# Growth-to-etching crossover in ZrF₄ cycles

I want the temperature at which a cycle that both deposits and removes zirconium fluoride leaves the film thickness unchanged, and the sign of the thickness change on either side of it. The removing reagent is dimethylaluminium chloride, and HF supplies the fluorine. I treat the chemistry as a model with the premises below.

## The cycle and its premises

One cycle consists of two blocks, each with purges between its doses.

**Block A, deposition.** A dose of zirconium chloride is followed by a dose of HF. The overall reaction is

$$\mathrm{ZrCl_4 + 4\,HF \rightarrow ZrF_4(s) + 4\,HCl}.$$

**Block B, removal.** A dose of dimethylaluminium chloride exchanges its chlorine for fluorine of the film:

$$\mathrm{ZrF_4(s) + 4\,Al(CH_3)_2Cl \rightarrow ZrCl_4 + 4\,Al(CH_3)_2F}.$$

I assume that both products leave with the purge and that no aluminium stays in the film. A dose of HF then restores the fluoride-terminated surface without changing the amount of ZrF₄.

The remaining premises are these.

1. The film is thick enough to cover the substrate throughout the run, so block B never runs out of fluoride.
2. Each block starts from the same surface termination. The amount it adds or removes therefore doesn't depend on how many blocks came before.
3. Dose pressures, dose times and purge times are fixed. The thickness added by block A and the thickness removed by block B, both counted as positive, follow
$$g(T)=G\,e^{-E_g/RT},\qquad e(T)=H\,e^{-E_e/RT}.$$
4. $G$, $H$, $E_g$ and $E_e$ don't depend on temperature, and $G,H>0$.

Here $T$ is the absolute temperature, $R$ the molar gas constant, and the energies are per mole. $G$ and $H$ are thicknesses per block in the same unit, so $H/G$ is a pure number and its logarithm is defined. The energies are effective parameters of the thickness per block; I don't identify them with the barrier of a single elementary step.

I also fix how thickness relates to amount. If a block changes the amount of ZrF₄ per area by $\nu$, the thickness changes by $\nu V_m$, where $V_m$ is the molar volume of the film. The same $V_m$ multiplies the added and the removed amount. Zero net thickness change therefore means zero net change in the amount of ZrF₄, and also in its mass.

By premise 2 the two contributions add, and the net thickness change per cycle is

$$d(T)=g(T)-e(T)=G\,e^{-E_g/RT}-H\,e^{-E_e/RT}.$$

Positive $d$ is growth and negative $d$ is etching.

## One ratio carries the sign

Since $g(T)>0$ at every finite positive temperature, I can take it out as a factor:

$$d(T)=g(T)\,[1-r(T)],\qquad r(T)=\frac{e(T)}{g(T)}=\frac{H}{G}\,e^{-\Delta E/RT},\qquad \Delta E=E_e-E_g.$$

The ratio $r$ is the removed thickness divided by the deposited thickness. The sign of $d$ is the sign of $1-r$, so the problem is reduced to finding where $r$ passes through one.

Differentiation gives

$$\frac{dr}{dT}=\frac{\Delta E}{RT^2}\,r(T).$$

I now take the case $E_e>E_g$, that is $\Delta E>0$. Then $r$ rises strictly with temperature. Its limits are

$$\lim_{T\to0^+}r(T)=0,\qquad \lim_{T\to\infty}r(T)=\frac{H}{G}.$$

A continuous, strictly rising function takes each value between its limits once. So for every $s$ with $0<s<H/G$ there is one temperature at which $r=s$. I call it $T(s)$ and find it by taking the logarithm of $s=(H/G)e^{-\Delta E/RT}$:

$$\ln s=\ln\frac HG-\frac{\Delta E}{RT}
\quad\Longrightarrow\quad
T(s)=\frac{\Delta E}{R\,\ln\!\left(\dfrac{H}{G\,s}\right)}.$$

The condition $s<H/G$ makes the logarithm positive, so $T(s)$ is positive and finite. I'll use this one formula several times.

## The crossover temperature

Net growth vanishes at $r=1$. The value $s=1$ lies inside the permitted interval if and only if $H>G$. With that condition,

$$\boxed{T_x=\frac{E_e-E_g}{R\,\ln(H/G)}}\qquad(E_e>E_g,\ H>G).$$

Because $r$ rises strictly, $r<1$ below $T_x$ and $r>1$ above it. The cycle deposits for $T<T_x$ and etches for $T>T_x$.

The two inequalities do different work. $E_e>E_g$ makes removal gain on deposition as the temperature rises. $H>G$ lets it overtake at a finite temperature. If $E_e>E_g$ but $H\le G$, then $r<1$ at every finite temperature, and the model has growth throughout.

I can run the same argument with $\Delta E<0$. Now $r$ falls strictly from infinity to $H/G$, so it passes through one if and only if $H<G$. The formula for $T_x$ keeps its form, with numerator and denominator both negative, but the order is reversed: etching below $T_x$ and growth above. For $\Delta E=0$ the ratio is the constant $H/G$, and no isolated crossover exists.

From here on I keep $E_e>E_g$ and $H>G$.

It helps to write $d$ with $T_x$ in place of $H/G$. The definition of $T_x$ gives $\ln(H/G)=\Delta E/(RT_x)$, hence

$$d(T)=g(T)\left\{1-\exp\!\left[\frac{\Delta E}{R}\left(\frac1{T_x}-\frac1T\right)\right]\right\}.$$

For $T<T_x$ the exponent is negative and the brace is positive. For $T>T_x$ both signs are reversed, in agreement with the ordering found above.

## Turnover at the crossover

At $T_x$ the film is still exchanged. Each cycle deposits and removes the same thickness $g_x=g(T_x)$. Inserting $1/(RT_x)=\ln(H/G)/\Delta E$ into the deposition law gives

$$g_x=G\exp\!\left[-\frac{E_g}{\Delta E}\ln\frac HG\right]=G\left(\frac GH\right)^{E_g/\Delta E}.$$

The slope of the net change follows from differentiating both exponentials:

$$d'(T)=\frac{E_g\,g(T)-E_e\,e(T)}{RT^2}.$$

At the crossover $g=e=g_x$, so

$$d'(T_x)=-\frac{\Delta E}{RT_x^2}\,g_x=-\frac{g_x}{T_x}\ln\frac HG.$$

The slope is negative, as a passage from growth to etching requires. It is proportional to the turnover $g_x$. Two processes with the same $T_x$ and the same $\Delta E$ can therefore respond differently to a temperature error, and the one with the larger turnover has the steeper response.

## Where net growth is largest

For this step I add the premise $E_g>0$. I rewrite the derivative with the ratio $r$:

$$d'(T)=\frac{E_e\,g(T)}{RT^2}\left[\frac{E_g}{E_e}-r(T)\right].$$

The factor before the bracket is positive. Since $r$ rises strictly, the bracket changes sign once, from positive to negative, at $r=E_g/E_e$. This value lies between 0 and 1, hence inside the permitted interval for $s$. The net growth has a single maximum, at

$$T_m=T\!\left(\frac{E_g}{E_e}\right)=\frac{\Delta E}{R\,\ln\!\left(\dfrac{H E_e}{G E_g}\right)}.$$

The added factor $E_e/E_g>1$ enlarges the logarithm, so $T_m<T_x$. The distance between the two is simple in reciprocal temperature:

$$\frac1{T_m}-\frac1{T_x}=\frac{R}{\Delta E}\ln\frac{E_e}{E_g}.$$

The height of the maximum follows from $d=g(1-r)$:

$$d(T_m)=g(T_m)\left(1-\frac{E_g}{E_e}\right)=\frac{\Delta E}{E_e}\,g(T_m).$$

So net growth starts to fall with temperature at $T_m$, while deposition alone still increases. A falling growth per cycle in this model is not yet etching; the film thickens up to $T_x$.

If instead $E_g\le0<E_e$, the numerator $E_g g-E_e e$ is negative at every temperature. Net growth then falls throughout and has no interior maximum. The crossover formula is unchanged, because its derivation didn't use the sign of $E_g$.

## Moving the crossover with the block count

Now I let a supercycle contain $k$ deposition blocks and $m$ removal blocks. Every block ends with HF, and premise 2 gives each block of one kind the same effect. The net change per supercycle is

$$D(T)=k\,g(T)-m\,e(T)=k\,g(T)\,[1-\rho\,r(T)],\qquad \rho=\frac mk.$$

It vanishes where $r=1/\rho$. From the formula for $T(s)$,

$$T_x(\rho)=\frac{\Delta E}{R\,\ln(\rho H/G)},\qquad \rho H>G,$$

or, in reciprocal form,

$$\frac1{T_x(\rho)}=\frac1{T_x}+\frac{R}{\Delta E}\ln\rho.$$

More removal blocks per deposition block lower the crossover. For $\rho=2$ the new crossover sits at $r=1/2$, the temperature at which a single removal block takes away half of what a deposition block adds. Between $T_x(2)$ and $T_x$ the 1:1 cycle grows and the cycle with a doubled removal block etches, at one and the same temperature.

The reciprocal form also yields the energy difference from two crossovers, at block ratios $\rho_1\ne\rho_2$. Subtracting the two equations gives

$$\Delta E=\frac{R\,\ln(\rho_2/\rho_1)}{1/T_x(\rho_2)-1/T_x(\rho_1)}.$$

A common scale error in all thickness readings drops out here, since it doesn't move a zero.

## Crossover from one measured ratio

I may know $r$ at one temperature $T_1$ without knowing $G$ and $H$ separately. Dividing the ratio at $T_1$ by its value at the crossover, which is one, removes both prefactors:

$$r(T_1)=\exp\!\left[\frac{\Delta E}{R}\left(\frac1{T_x}-\frac1{T_1}\right)\right]
\quad\Longrightarrow\quad
\frac1{T_x}=\frac1{T_1}+\frac R{\Delta E}\ln r(T_1).$$

If $r(T_1)<1$, the logarithm is negative and $T_x$ lies above $T_1$, as it must for a cycle that still grows at $T_1$. A positive finite $T_x$ requires the right-hand side to be positive, which is the condition $H>G$ in another form.

## Numerical illustration

I take a model ZrF₄ film with the cycle defined above. All four rate parameters are assumed: $G=$ 0.15 nm, $H=$ 1200 nm, $E_g=$ 5 kJ/mol and $E_e=$ 45 kJ/mol. The results below belong to this model. The large $H$ is the value of the removal law extrapolated to $1/T\to0$, and the thickness removed at a working temperature contains the Boltzmann factor as well.

The energy difference is 40 kJ/mol, and $\ln(H/G)=$ 8.99. The crossover temperature is then

$$T_x=\frac{E_e-E_g}{R\ln(H/G)},$$

which evaluates to **535.3 K**. There each block moves 0.0488 nm of film, and the net change has a slope of −8.19 × 10⁻⁴ nm/K per cycle.

Net growth is largest at 430.1 K. I compare this point and the crossover with two chosen temperatures, one on each side of the crossover:

| Temperature (K) | Deposited (nm) | Removed (nm) | Net per cycle (nm) |
|---:|---:|---:|---:|
| 430.1 | 0.0371 | 0.00412 | 0.0329 |
| 515 | 0.0467 | 0.0327 | 0.0139 |
| 535.3 | 0.0488 | 0.0488 | 0 |
| 570 | 0.0522 | 0.0903 | −0.0380 |

I start with a film of 20 nm and run 200 cycles. At 515 K it ends at 22.8 nm, and at 570 K at 12.4 nm. The film survives in both runs, so the premise of a covered substrate holds.

Subtracting the removed from the deposited thickness, $d(T)=g(T)-e(T)$, is the step plotted here against temperature for the 1:1 cycle, with $G=$ 0.15 nm, $H=$ 1200 nm, $E_g=$ 5 kJ/mol and $E_e=$ 45 kJ/mol held fixed. The net change peaks at $T_m$ while deposition is still rising, and it passes through zero at $T_x$, where the deposited and removed thicknesses meet.

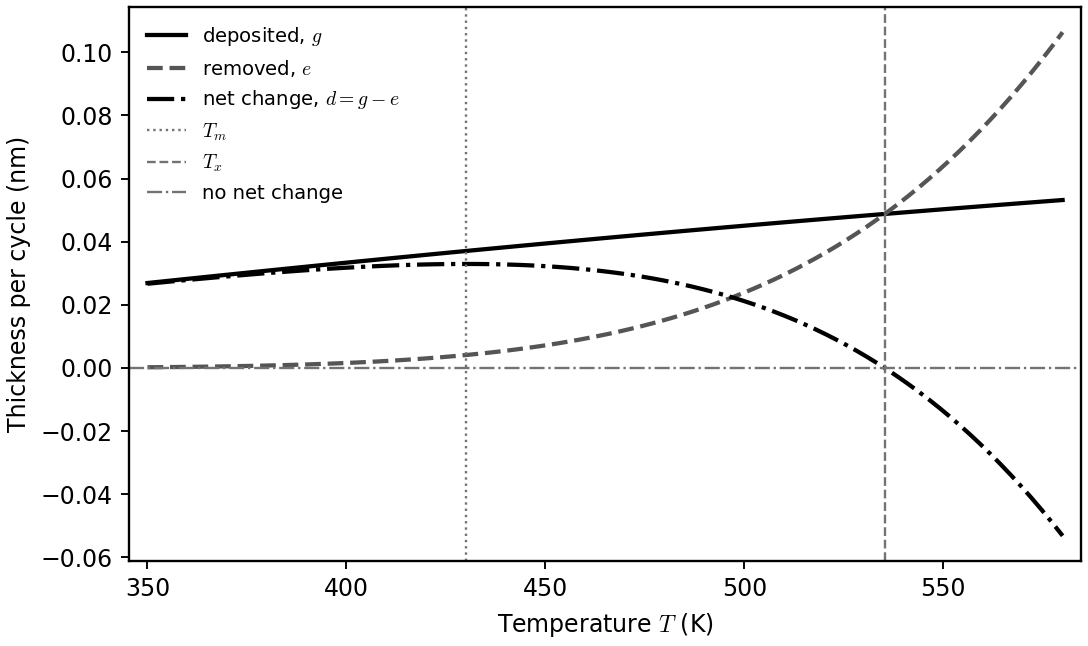

With two removal blocks per deposition block the crossover moves down to 497.0 K. The temperature of 515 K now lies above it, and the net change there becomes −0.0188 nm per supercycle. The added removal block has turned growth into etching without a change of temperature.